Fano resonance in several continua: working notes

Conventions for all problems. A bound state |b⟩ of energy E_b lies among N open channels. |mE⟩ is the continuum state of channel m with incoming-wave boundary condition, so it holds one outgoing wave, in channel m. Normalisation is ⟨mE|nE'⟩ = δ_mn δ(E − E'), and H is already diagonal among these states. What remains is the coupling to |b⟩. At energy E I write

V_m = ⟨mE|H|b⟩, d_m = ⟨mE|D|g⟩,
W = Σ_m |V_m|², D₀ = Σ_m |d_m|², S = Σ_m d_m* V_m.

|g⟩ is the initial state and D the Hermitian dipole component along a linear polarisation. I assume that H and D are real in a real basis, that the quantities above are constant across the resonance, and that W, S and each d_m differ from zero. Cross sections σ_m are summed over emission angles. σ_m0 is the value without coupling to |b⟩ at the same photon energy, so σ_m0 ∝ |d_m|². Their sum is σ₀.

PROBLEM 1. Which part of the continuum does |b⟩ see?

Show that a single combination of the N continua couples to |b⟩ at each energy. Find the fraction ρ² of the background σ₀ that goes into it.

Solution. I take the normalised combination

|cE⟩ = W^(−1/2) Σ_m V_m |mE⟩.

Its coupling is ⟨cE|H|b⟩ = W^(−1/2) Σ_m V_m* V_m = √W. A combination Σ_m u_m|mE⟩ orthogonal to it obeys Σ_m u_m* V_m = 0. That sum is also its coupling to |b⟩, so the other N − 1 combinations are uncoupled.

The background amplitude into |cE⟩ is W^(−1/2) Σ_m V_m* d_m = S*/√W. Hence

ρ² = |S|²/(W D₀).

By the Cauchy–Schwarz inequality 0 ≤ ρ² ≤ 1. The number ρ is the correlation coefficient: it measures how parallel the vectors d and V are in channel space.

PROBLEM 2. The stationary state

Find the amplitude A_m of |b⟩ in the eigenstate |Ψ_m⟩ of energy E that has one outgoing wave, in channel m.

Solution. I expand

|Ψ_m⟩ = A_m|b⟩ + Σ_n ∫dE' B_mn(E')|nE'⟩.

Projecting the Schrödinger equation on |nE'⟩ gives (E − E')B_mn = V_n(E')A_m, with the solution

B_mn(E') = δ_mn δ(E − E') + V_n(E')A_m/(E − E' − i0).

The sign of i0 puts the pole below the real E' axis. At large distance the second term then adds ingoing waves and no outgoing ones, as required.

Projecting on |b⟩ gives (E − E_b)A_m = Σ_n ∫dE' V_n*(E')B_mn(E'). I use

1/(E − E' − i0) = P 1/(E − E') + iπ δ(E − E')

and get

(E − E_b)A_m = V_m* + A_m(F + iπW),

where F = P∫dE' Σ_n|V_n(E')|²/(E − E') shifts the level to E_r = E_b + F. With the width Γ = 2πW and the reduced energy ε = 2(E − E_r)/Γ,

A_m = V_m*/[πW(ε − i)].

Check of the factors: the bound state must be found once over all energies. Since dE = πW dε,

Σ_m ∫dE |A_m|² = ∫dε 1/[π(1 + ε²)] = 1.

PROBLEM 3. The partial profile

Derive σ_m(ε) for one channel.

Solution. I work with the complex conjugate of the emission amplitude, M_m* = ⟨g|D|Ψ_m⟩. Inserting the expansion,

M_m* = d_m* + A_m(T + iπS),
T = ⟨g|D|b⟩ + P∫dE' Σ_n d_n*(E')V_n(E')/(E − E').

The profile parameter is q = T/(πS). It is real: at each energy a unitary change of channel basis leaves Σ_n d_n*V_n unchanged, and in a basis of real standing waves each term is real. So S and T are real.

Inserting A_m,

M_m* = d_m*[1 + a_m(q + i)/(ε − i)], a_m = V_m* S/(d_m* W).

The complex number a_m compares the share of channel m in the decay with its share in direct emission. A phase factor on |mE⟩ cancels in it. Then

σ_m/σ_m0 = |ε − i + a_m(q + i)|²/(1 + ε²).

The quantity inside the modulus has

real part: ε + q Re a_m − Im a_m,
imaginary part: −1 + Re a_m + q Im a_m.

In the sum of the squares the terms quadratic in a_m combine to (q² + 1)|a_m|², which leaves the Starace profile

σ_m = σ_m0 [ε² + 2ε(q Re a_m − Im a_m) + 1 − 2q Im a_m − 2 Re a_m + (q² + 1)|a_m|²]/(1 + ε²).

For N = 1, a = 1 and the bracket becomes (q + ε)², the Fano profile. Had I defined a_m through M_m instead of M_m*, both terms in Im a_m would change sign.

PROBLEM 4. The total profile

Sum over the channels and recover ρ².

Solution. Let ⟨…⟩ be the mean over all channels with weights σ_m0/σ₀ = |d_m|²/D₀. Then

⟨a⟩ = Σ_m d_m V_m* S/(W D₀) = |S|²/(W D₀) = ρ²,
⟨|a|²⟩ = Σ_m |V_m|²|S|²/(W² D₀) = ρ².

The first line is real, so ⟨Re a⟩ = ρ² and ⟨Im a⟩ = 0. The averaged bracket of Problem 3 is

ε² + 2εqρ² + 1 − 2ρ² + (q² + 1)ρ² = ρ²(q + ε)² + (1 − ρ²)(1 + ε²).

Therefore

σ = σ₀[ρ²(q + ε)²/(1 + ε²) + 1 − ρ²].

This agrees with Problem 1: the part ρ² of the background interferes with the resonance, and the part 1 − ρ² stays as it was. At ε = −q the total falls to σ₀(1 − ρ²).

PROBLEM 5. Lines that contain several channels

A photoelectron line G collects several channels, for instance two partial waves. Find its profile, its extrema and its own effective Fano parameters.

Solution. With weights σ_m0 inside G, I define

x_G = ⟨Re a⟩_G, y_G = ⟨Im a⟩_G, z_G = ⟨|a|²⟩_G.

Summing the partial profiles gives

σ_G/σ_G0 = 1 + (2A_G ε + C_G)/(1 + ε²),
A_G = q x_G − y_G,
C_G = −2q y_G − 2x_G + (q² + 1)z_G.

Here z_G has a direct meaning. Let f_G = σ_G0/σ₀ be the background fraction and β_G = W_G/W the decay branching ratio, where W_G is the part of W from the channels in G. From the definition of a_m,

z_G = ρ² β_G/f_G.

In general z_G ≥ x_G² + y_G², so the mean of a does not fix z_G.

For A_G ≠ 0, setting the derivative to zero gives A_G ε² + C_G ε − A_G = 0. The product of its roots is −1, and at a root σ_G/σ_G0 − 1 = A_G/ε. The maximum is therefore the root with the sign of A_G:

ε₊ = (K_G − C_G)/(2A_G), K_G = √(C_G² + 4A_G²),

and the minimum lies at −1/ε₊. The values there are

(σ_G/σ_G0)max = 1 + (C_G + K_G)/2,
(σ_G/σ_G0)min = 1 + (C_G − K_G)/2.

Now I set q_G = 1/ε₊ and ρ_G² = A_G ε₊. Then ρ_G² q_G = A_G, and the equation for the root gives ρ_G²(q_G² − 1) = C_G. So the line can be written as

σ_G = σ_G0[ρ_G²(q_G + ε)²/(1 + ε²) + 1 − ρ_G²].

Each line has the form of the total profile, with parameters of its own. A fit to one line yields q_G, which need not equal q.

PROBLEM 6. Eu 4d → 4f in 4f and 5p emission

Apply the result to a model Eu atom with the assumed configuration 4d¹⁰5p⁶4f⁷ and term ⁸S. The excitation and the two kinds of emission are

4d¹⁰5p⁶4f⁷ → 4d⁹5p⁶4f⁸,
4f emission: 4d¹⁰5p⁶4f⁶ + electron,
5p emission: 4d¹⁰5p⁵4f⁷ + electron.

Find both line profiles and the total.

Solution. Direct emission and decay of the 4d hole end in the same states, so they interfere. I neglect spin–orbit coupling, take both thresholds to lie below the resonance, and keep one ionic term for each line, ⁷F for 4f and ⁹P for 5p. Dipole emission gives εg and εd waves from 4f, and εd and εs waves from 5p. (In these wave labels ε marks a free electron.) All four channels couple to ⁸P.

The model starts from four real standing-wave eigenchannels with these assumed strengths, each column in a common unit:

eigenchannel 1: d = 1.0, V = 1.0
eigenchannel 2: d = 0.5, V = 0.4
eigenchannel 3: d = 0.6, V = 0.2
eigenchannel 4: d = 0.3, V = −0.4

Eigenchannel 1 is 4f εg and eigenchannel 4 is 5p εs. The two εd channels are mixtures of 2 and 3, with an assumed mixing angle θ = 0.6 rad and an assumed difference of phase shifts δ = 1.2 rad:

d(4f εd) = cos θ e^(iδ) d₂ + sin θ d₃,
d(5p εd) = −sin θ e^(iδ) d₂ + cos θ d₃,

and likewise for V. The transformation is unitary, so S stays real. I also assume q = 2 and Γ = 5.0 eV. All numbers below are results of this model.

Step 1, the correlation. From S, W and D₀ I get ρ² = 0.623.

Step 2, the line averages.

4f: f = 0.816, β = 0.845, x = 0.784, y = −0.0387, z = 0.645
5p: f = 0.184, β = 0.155, x = −0.0898, y = 0.171, z = 0.524

The means check: f x summed over the lines gives 0.623, f z gives 0.623, both equal to ρ², and the f y cancel.

Step 3, the profile coefficients.

4f: A = 1.61, C = 1.81
5p: A = −0.351, C = 2.12

Step 4, the extrema relative to each line's own background.

4f: maximum 3.75 at E − E_r = 1.46 eV, minimum 0.0615 at −4.28 eV
5p: maximum 3.17 at E − E_r = −0.403 eV, minimum 0.943 at 15.5 eV
total: maximum 3.49 at E − E_r = 1.25 eV, minimum 0.377 at −5 eV

Step 4 is shown here through the full profiles of the two lines and the total, each divided by its own background, for the assumed strengths with θ = 0.6 rad, δ = 1.2 rad, q = 2 and Γ = 5.0 eV. The 4f line peaks above E_r and almost vanishes below it, at an energy where 5p is still above its background. The 5p line peaks just below E_r and has only a shallow minimum, far above it.

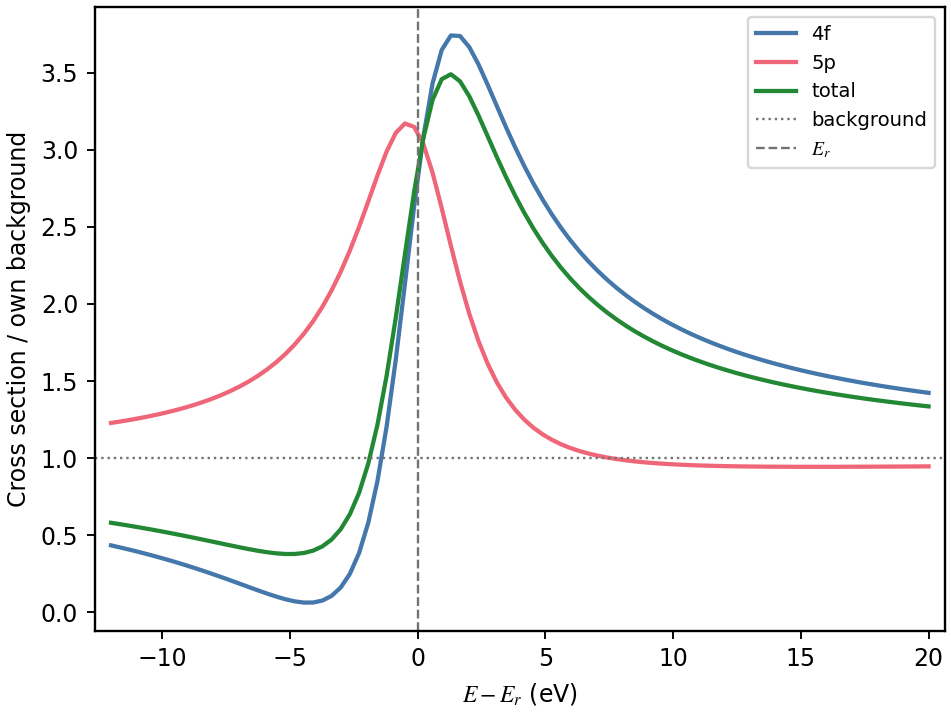

Step 5, the effective parameters.

4f: q_G = 1.71, ρ_G² = 0.939
5p: q_G = −6.20, ρ_G² = 0.0566

The two lines have opposite asymmetry: 4f peaks above E_r and 5p below it, although they share one resonance and one positive q. The reason is in A = qx − y. For 5p, x is negative and y positive, so both terms make A negative. The 4f minimum is deeper than that of the total, because the total adds 5p emission, which lies above its background where 4f has its minimum: there 5p is at 1.84 times its background value.

Weighting the coefficients A with f and adding them gives 1.25, which equals qρ². The common q is thus recovered from the sum over both lines, while a fit to 4f alone returns 1.71 in place of 2.